Dear colleague,

Your question is how the second-order correlation energy of a molecule, and the error bar of its Monte Carlo estimate, respond when one condition is changed. I take a model hydrogen molecule and make six changes, each from the same starting point. For each I predict sign and size by reasoning and then calculate them.

## The energy as a 13-dimensional integral

I use atomic units: lengths in bohr, energies in hartree, and the variable $\tau$ in inverse hartree. The nuclei are clamped, the shell is closed, and the orbitals $\phi$ are real canonical Hartree–Fock orbitals in a finite basis, with energies $\varepsilon$. Indices $i,j$ label occupied spatial orbitals and $a,b$ empty ones. The gap $\Delta$ between the highest occupied and the lowest empty level is positive. The second-order Møller–Plesset (MP2) energy is then

$$E_2=-\sum_{ijab}\frac{(ia|jb)\,[\,2(ia|jb)-(ib|ja)\,]}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j},$$

$$(ia|jb)=\int d1\,d2\;\frac{\phi_i(1)\phi_a(1)\,\phi_j(2)\phi_b(2)}{r_{12}},$$

where 1 and 2 stand for points in space, a distance $r_{12}$ apart.

Each denominator $x$ is at least $2\Delta$, so we may write $1/x=\int_0^\infty e^{-x\tau}d\tau$. The exponential splits into one factor for each orbital. Give the first Coulomb integral of each product the points 1, 2 and the second the points 3, 4. Orbital $i$ then stands at 1 and 3, and $j$ at 2 and 4. In the direct term $a$ stands at 1 and 3, and $b$ at 2 and 4; in the exchange term $a$ stands at 1 and 4, and $b$ at 2 and 3. Each orbital sum therefore closes into one of the kernels

$$o(1,3)=\sum_i\phi_i(1)\phi_i(3)\,e^{\varepsilon_i\tau},\qquad v(1,3)=\sum_a\phi_a(1)\phi_a(3)\,e^{-\varepsilon_a\tau},$$

and the energy becomes

$$E_2=-\int_0^\infty d\tau\int d1\,d2\,d3\,d4\;F,$$

$$F=\frac{o(1,3)\,o(2,4)\,[\,2v(1,3)v(2,4)-v(1,4)v(2,3)\,]}{r_{12}\,r_{34}}.\tag{1}$$

Four points with three coordinates each, together with $\tau$, make 13 dimensions. At fixed points every term of $F$ decays at least as fast as $e^{-2\Delta\tau}$. At fixed $\tau$ the singular factors are $1/r_{12}$ and $1/r_{34}$.

## The starting point: minimal-basis H₂

Put protons A and B at $\pm R/2$ on the $z$ axis, with one normalised Gaussian on each, $\chi_{A,B}\propto e^{-\alpha|\mathbf r\mp R\hat{\mathbf z}/2|^2}$. I assume the exponent $\alpha=$ 0.4 bohr⁻² and a starting bond length $R=$ 1.4 bohr. All numbers below belong to this model.

The overlap is $S=e^{-\alpha R^2/2}$. Inversion symmetry fixes the two orbitals,

$$\phi_g=\frac{\chi_A+\chi_B}{\sqrt{2(1+S)}},\qquad \phi_u=\frac{\chi_A-\chi_B}{\sqrt{2(1-S)}},$$

of which $\phi_g$ is doubly occupied and $\phi_u$ is empty. With a single empty orbital the two products of $v$ in (1) are equal, so

$$F=\frac{\rho(1)\rho(2)}{r_{12}}\,\frac{\rho(3)\rho(4)}{r_{34}}\,e^{-2\Delta\tau},\qquad \rho=\phi_g\phi_u=\frac{\chi_A^2-\chi_B^2}{2\sqrt{1-S^2}}.\tag{2}$$

Each pair of points integrates to $K=(gu|gu)$, and the $\tau$ integral gives $1/2\Delta$:

$$E_2=-\frac{K^2}{2\Delta}.\tag{3}$$

To evaluate $K$ and $\Delta$, let $G_p(\mathbf r)=(p/\pi)^{3/2}e^{-pr^2}$ be a cloud of unit charge. By Gauss's law its potential at a distance $D$ from its centre is

$$B_p(D)=\frac{\operatorname{erf}(\sqrt p\,D)}{D},\qquad B_p(0)=2\sqrt{p/\pi}.$$

The separation of two points drawn from two such clouds is distributed as a displaced $G_{p/2}$, so two clouds a distance $D$ apart repel with energy $B_{p/2}(D)$. The products $\chi_A^2$ and $\chi_B^2$ are clouds $G_{2\alpha}$ on the nuclei, and $\chi_A\chi_B$ is $S$ times such a cloud at the midpoint. With $U=B_\alpha(0)$, $V=B_\alpha(R)$ and $W=B_\alpha(R/2)$, expansion of the orbitals gives

$$K=\frac{U-V}{2(1-S^2)},\qquad J_{gu}=(gg|uu)=\frac{U+V-2S^2U}{2(1-S^2)},$$

$$J_{gg}=(gg|gg)=\frac{U+V+4SW+2S^2U}{2(1+S)^2}.$$

The one-electron operator $h$, kinetic energy plus attraction to both protons, has the elements

$$h_{AA}=\tfrac32\alpha-B_{2\alpha}(0)-B_{2\alpha}(R),\qquad h_{AB}=S\left[\tfrac12\alpha(3-\alpha R^2)-2B_{2\alpha}(R/2)\right],$$

and $h_{g,u}=(h_{AA}\pm h_{AB})/(1\pm S)$. The orbital energies are $\varepsilon_g=h_g+J_{gg}$ and $\varepsilon_u=h_u+2J_{gu}-K$. The gap thus has a one-electron part and a repulsion part:

$$\Delta=\Delta_h+\Delta_C,\qquad \Delta_h=h_u-h_g,\qquad \Delta_C=2J_{gu}-J_{gg}-K.\tag{4}$$

At the starting point $K=$ 0.138, $\Delta_h=$ 0.674 and $\Delta_C=$ 0.348 hartree. The gap is 1.022 hartree, and $E_2=$ −0.00928 hartree, or −0.253 eV. Since $E_2$ is negative, an energy that rises is one whose magnitude shrinks.

## Change 1: raise the empty level

Shift $\varepsilon_u$ upward by $\delta=$ 0.1 hartree, and keep the orbitals and $\varepsilon_g$ fixed.

**Reasoning.** Each kernel $v$ gains a factor $e^{-\delta\tau}$, so $F$ is multiplied by $e^{-2\delta\tau}$. This damping shrinks the magnitude of $E_2$. To first order in $\delta$ the fractional loss is $2\delta\bar\tau$, where $\bar\tau$ is the mean of $\tau$ weighted with the spatially integrated $F$. By (2), $\bar\tau=1/2\Delta$. I therefore predict a loss of $\delta/\Delta$, or 9.78 %.

**Calculation.** Replacing $\Delta$ by $\Delta+\delta$ in (3) gives

$$\frac{E_2(\delta)}{E_2(0)}=\frac{\Delta}{\Delta+\delta}.$$

The magnitude falls by 8.91 %, and the energy rises to −0.00845 hartree. The loss is smaller than predicted because $e^{-2\delta\tau}$ lies above its tangent $1-2\delta\tau$. If you shift both levels by $\delta$, the two kernels $o$ supply a compensating $e^{2\delta\tau}$, and the energy stays where it was.

## Change 2: halve the electron repulsion

Multiply the repulsion between the electrons by $\kappa=1/2$, in the Hartree–Fock step as well as in (1). Keep the attraction to the protons unchanged.

**Reasoning.** The integrand contains two Coulomb factors, which together give $\kappa^2=1/4$. The gap also responds, since its part $\Delta_C$ is halved. Both parts of (4) are positive, so the new gap lies between $\Delta/2$ and $\Delta$. The slower decay in $\tau$ restores some of the loss, but less than a factor of 2. I predict that the energy rises and keeps between one quarter and one half of its magnitude.

**Calculation.** Symmetry still fixes the orbitals, so $K$ becomes $\kappa K$, $\Delta_C$ becomes $\kappa\Delta_C$, and $\Delta_h$ is unchanged. Hence

$$\frac{E_2(\kappa)}{E_2(1)}=\kappa^2\,\frac{\Delta_h+\Delta_C}{\Delta_h+\kappa\Delta_C}.$$

At $\kappa=1/2$ the ratio is 0.301, inside the predicted interval, and $E_2=$ −0.00280 hartree. For a small change about $\kappa=1$ the logarithmic slope is $d\ln|E_2|/d\ln\kappa=2-\Delta_C/\Delta=$ 1.66. The response is weaker than quadratic by the share of the gap that the repulsion itself supplies.

## Change 3: stretch the bond

Increase $R$ at fixed $\alpha$. Both numerator and denominator of (3) now move.

**Reasoning.** The integral $K$ is the Coulomb interaction of $\rho$ with itself, and $\rho$ has a positive lobe on one proton and a negative lobe on the other. For $R\to0$ we have $U-V\simeq U\alpha R^2/3$ and $1-S^2\simeq\alpha R^2$, so $K\to U/6$. For large $R$, drop the terms that fall off as Gaussians in $R$. Then $S=0$ and $V=1/R$, which leaves

$$K\simeq\tfrac12\left(U-\frac1R\right),\qquad J_{gg}\simeq J_{gu}\simeq\tfrac12\left(U+\frac1R\right),\qquad \Delta_h\simeq0.$$

Thus $K$ triples between the two limits, while (4) gives $\Delta\simeq1/R$. A larger numerator and a closing gap both lower the energy. I predict that stretching makes $E_2$ more negative, with the asymptote

$$E_2\simeq-\frac R8\left(U-\frac1R\right)^2.\tag{5}$$

At $R=$ 8 bohr this predicts −0.347 hartree.

**Calculation.** The full expressions give the following values.

| $R$ (bohr) | $K$ (hartree) | $\Delta$ (hartree) | $\bar\tau$ (1/hartree) | $E_2$ (hartree) |
|---|---|---|---|---|
| 1.4 | 0.138 | 1.02 | 0.489 | −0.00928 |
| 2 | 0.157 | 0.794 | 0.629 | −0.0155 |
| 4 | 0.232 | 0.332 | 1.51 | −0.0812 |
| 8 | 0.294 | 0.125 | 4.00 | −0.346 |

From row to row $K$ grows, the gap closes and the energy falls. The last row agrees with (5) to better than one part in a thousand. For a small stretch,

$$\frac{d\ln|E_2|}{d\ln R}=2\,\frac{d\ln K}{d\ln R}-\frac{d\ln\Delta}{d\ln R}.$$

At the starting point the numerator contributes 0.546 and the gap 0.566. To first order, each per cent of stretch increases $|E_2|$ by 1.11 per cent. According to (5), the model's $E_2$ has no finite limit as $R\to\infty$: the spatial integrals stay bounded, but the range $\bar\tau\simeq R/2$ of the $\tau$ integral grows without bound.

The bond length $R$ varies continuously in the plot, which compares the full energy (3) with the asymptote (5) at fixed $\alpha=$ 0.4 bohr⁻². The full energy falls slowly near the starting point and then more steeply as the gap closes. At $R=$ 4 bohr the asymptote still overestimates the magnitude, but by $R=$ 8 bohr the two curves have merged into an almost linear descent.

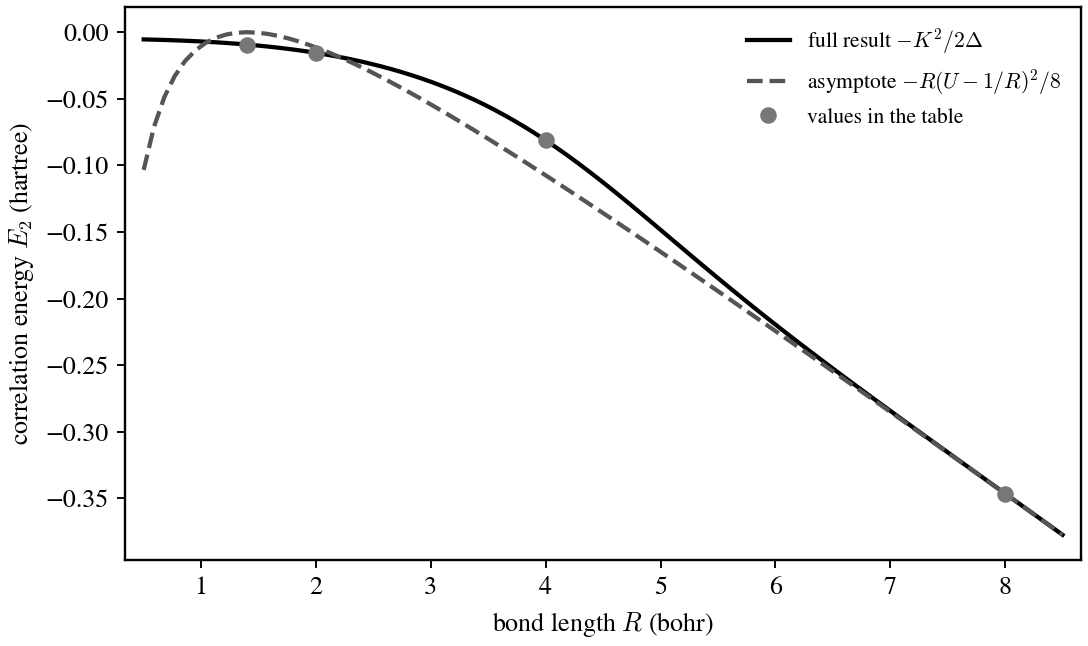

## The sampler and its error bar

For the remaining changes I need a definite sampler. Draw $\tau$ from the density $\lambda e^{-\lambda\tau}$. Draw the pairs (1,2) and (3,4) independently of it and of each other from

$$w(1,2)=\frac{G_\beta(1)\,G_\beta(2)}{N\,r_{12}},\qquad N=B_{\beta/2}(0)=\sqrt{2\beta/\pi},$$

with $G_\beta$ centred on the bond midpoint. This density can be drawn directly: the centre of the pair follows $G_{2\beta}$, its direction is isotropic, and its length $r$ has the density $\beta r\,e^{-\beta r^2/2}$. One sample is

$$X=-\frac{F}{\lambda e^{-\lambda\tau}\,w(1,2)\,w(3,4)}.$$

Its mean is $E_2$, because averaging multiplies $X$ by the same densities that divide it. The factors $1/r_{12}$ and $1/r_{34}$ in the weights cancel those in $F$.

Define $Q=\langle X^2\rangle/E_2^2$. The average of $M$ independent samples has the relative standard error

$$\sigma=\sqrt{\frac{Q-1}{M}}.\tag{6}$$

By (2), a sample is $E_2$ times three independent factors of mean 1, namely $X=E_2\,x_\tau x_{12}x_{34}$ with

$$x_\tau=\frac{2\Delta}{\lambda}\,e^{-(2\Delta-\lambda)\tau},\qquad x_{12}=\frac{N\rho(1)\rho(2)}{K\,G_\beta(1)\,G_\beta(2)}.$$

Hence $Q=Q_\tau Q_w^2$, where $Q_\tau=\langle x_\tau^2\rangle$ and

$$Q_w=\langle x_{12}^2\rangle=\frac{N}{K^2}\int d1\,d2\;\frac{f(1)f(2)}{r_{12}},\qquad f=\frac{\rho^2}{G_\beta}.$$

Take $0<\beta<4\alpha$, so that $\gamma=4\alpha-\beta$ is positive. Completing the squares turns $f$ into three clouds:

$$f=C\left[\eta\,G_\gamma(\mathbf r-d\hat{\mathbf z})+\eta\,G_\gamma(\mathbf r+d\hat{\mathbf z})-2G_\gamma(\mathbf r)\right],$$

$$d=\frac{2\alpha R}{\gamma},\qquad \eta=e^{\gamma d^2},\qquad C=\frac{S^2}{4(1-S^2)}\left(\frac{4\alpha^2}{\beta\gamma}\right)^{3/2}.$$

Let $k(D)$ be the average of some function of $r_{12}$ over two clouds $G_\gamma$ a distance $D$ apart. The integral of that function against $f(1)f(2)$ is the sum over the nine pairs of clouds,

$$L[k]=2C^2\left[(\eta^2+2)\,k(0)+\eta^2k(2d)-4\eta\,k(d)\right],$$

and in particular $Q_w=N\,L[B_{\gamma/2}]/K^2$.

As the starting sampler I take $\lambda=2\Delta$, which makes $x_\tau=1$, and an assumed exponent $\beta=$ 0.4 bohr⁻². Then $Q_w=$ 25.2 and $Q=$ 633. With $M=$ 1000000 samples, the number used from here on, the relative error is 2.51 %.

## Change 4: detune the sampling rate

Set $\lambda=2\Delta s$, with $s=1/2$ or $s=3/2$ in place of 1.

**Reasoning.** The mean of $X$ does not depend on $\lambda$, so the energy stays fixed. At $s=1$ the factor $x_\tau$ has no variance, so a change in either direction raises the error. To first order in the detuning, $x_\tau\simeq1+(s-1)(2\Delta\tau-1)$, and at $s=1$ the variable $2\Delta\tau$ has mean 1 and variance 1. I predict $Q_\tau\simeq1+(s-1)^2$, which is $5/4$ for both settings.

**Calculation.** For $0<s<2$,

$$Q_\tau=\frac{4\Delta^2}{\lambda}\int_0^\infty e^{-(4\Delta-\lambda)\tau}d\tau=\frac1{s(2-s)}=\frac1{1-(s-1)^2}.$$

The prediction is the start of the geometric series of this expression. Both settings give $Q_\tau=4/3$, and by (6) the error rises by a factor of 1.15, to 2.90 %. For $s\ge2$ the integral diverges: the mean is still $E_2$, but the variance is infinite.

This threshold connects with Change 3. If you stretch the bond and keep the starting value of $\lambda$, then $s$ is the old gap divided by the new one. It reaches 2 when the gap has halved, at $R=$ 3.04 bohr. At $R=$ 4 bohr the old sampler therefore has infinite variance, and resetting $\lambda$ to twice the new gap restores $Q_\tau=1$.

## Change 5: take the Coulomb factor out of the pair weight

Replace $w(1,2)$ by $G_\beta(1)G_\beta(2)$, so that the four points are drawn independently.

**Reasoning.** The energy again stays fixed. The pair factor becomes $\rho(1)\rho(2)/[K\,G_\beta(1)G_\beta(2)\,r_{12}]$, which is unbounded as two points meet. Its second moment is

$$Q_0=\frac1{K^2}\int d1\,d2\;\frac{f(1)f(2)}{r_{12}^2}.$$

This is finite, because the volume element $r_{12}^2\,dr_{12}$ cancels the singularity. To estimate it, replace $f$ by a single cloud proportional to $G_\gamma$. The averages of $1/r_{12}^2$ and $1/r_{12}$ are then $\gamma$ and $\sqrt{2\gamma/\pi}$, so

$$\frac{Q_0}{Q_w}\approx\frac{\gamma}{N\sqrt{2\gamma/\pi}}=\frac\pi2\sqrt{\frac\gamma\beta}.$$

With two pairs per sample and $Q\gg1$, the error (6) is proportional to the second moment of one pair. I predict that the error grows by a factor of about 2.7.

**Calculation.** Write $1/r^2=\int_0^\infty e^{-tr^2}dt$, average over the separation of two clouds, and substitute $u^2=\gamma/(\gamma+2t)$. The average of $1/r_{12}^2$ becomes

$$A(D)=\gamma\int_0^1\exp\!\left[-\tfrac12\gamma D^2(1-u^2)\right]du,$$

and $Q_0=L[A]/K^2=$ 58.7. The error rises to 5.87 %, a factor of 2.34, which is below the single-cloud estimate. To recover the old error bar you would need 5.46 times as many samples.

The higher moments change in kind. The ratio $\rho/G_\beta$ consists of two Gaussians with exponent $2\alpha-\beta$, which is positive for our parameters, so the starting sampler has a bounded $X$ and finite moments of every order. Without the Coulomb factor, the third absolute moment contains $\int dr_{12}/r_{12}$ and diverges at short distance.

## Change 6: add more molecules

Take $n=$ 4 identical molecules in the limit of infinite separation. In the pair weight replace $G_\beta$ by the average of the $n$ clouds on the bond midpoints, and normalise the weight again.

**Reasoning.** The kernels $o$ and $v$ are unchanged by an orthogonal mixing of degenerate orbitals, so each is a sum of single-molecule kernels. A sample then vanishes unless points 1 and 3 share a molecule and points 2 and 4 do so too. If these two molecules differ and lie a distance $D$ apart, $F$ carries a factor $D^{-2}$. Such samples contribute terms of order $D^{-2}$ to the second moment with the Coulomb weight, and of order $D^{-4}$ without it. They drop out of both the mean and the second moment in the limit, so a useful sample has all four points on one molecule.

Each molecule contributes its own energy, and I predict $nE_2$ in total. The factor $1/r_{12}$ in the weight keeps the two points of a pair on one molecule, and the two pairs choose the same molecule with probability $1/n$. With that fraction of useful samples, the relative error should grow by about $\sqrt n=$ 2.0. Four independently drawn points meet on one molecule with probability $1/n^3$, so without the Coulomb factor I predict growth by about $n^{3/2}=$ 8.0.

**Calculation.** On any one molecule the normalised pair weight is $w/n$. A useful sample is therefore $n^2$ times a single-molecule sample $X$. The mean is $n^{-1}n^2E_2=nE_2$, and the second moment is $n^{-1}n^4\langle X^2\rangle$. Without the Coulomb factor each pair weight is reduced by $n^2$, so a useful sample is $n^4$ times its single-molecule value. The mean is again $nE_2$, and the second moment is multiplied by $n^{-3}n^8=n^5$. Dividing by the squared mean gives

$$Q=n\,Q_w^2\quad\text{with the Coulomb factor},\qquad Q=n^3Q_0^2\quad\text{without it}.$$

The energy falls to −0.0371 hartree. With the Coulomb factor the relative error rises from 2.51 % to 5.03 %; without it, from 5.87 % to 47.0 %. Both increases agree with the predicted factors to within one per cent. The ratio of the two values of $Q$ is $n^2(Q_0/Q_w)^2$, so the advantage of the Coulomb weight grows as the square of the number of molecules. For 4 molecules you would need 87.3 times as many samples without it to reach the same error bar.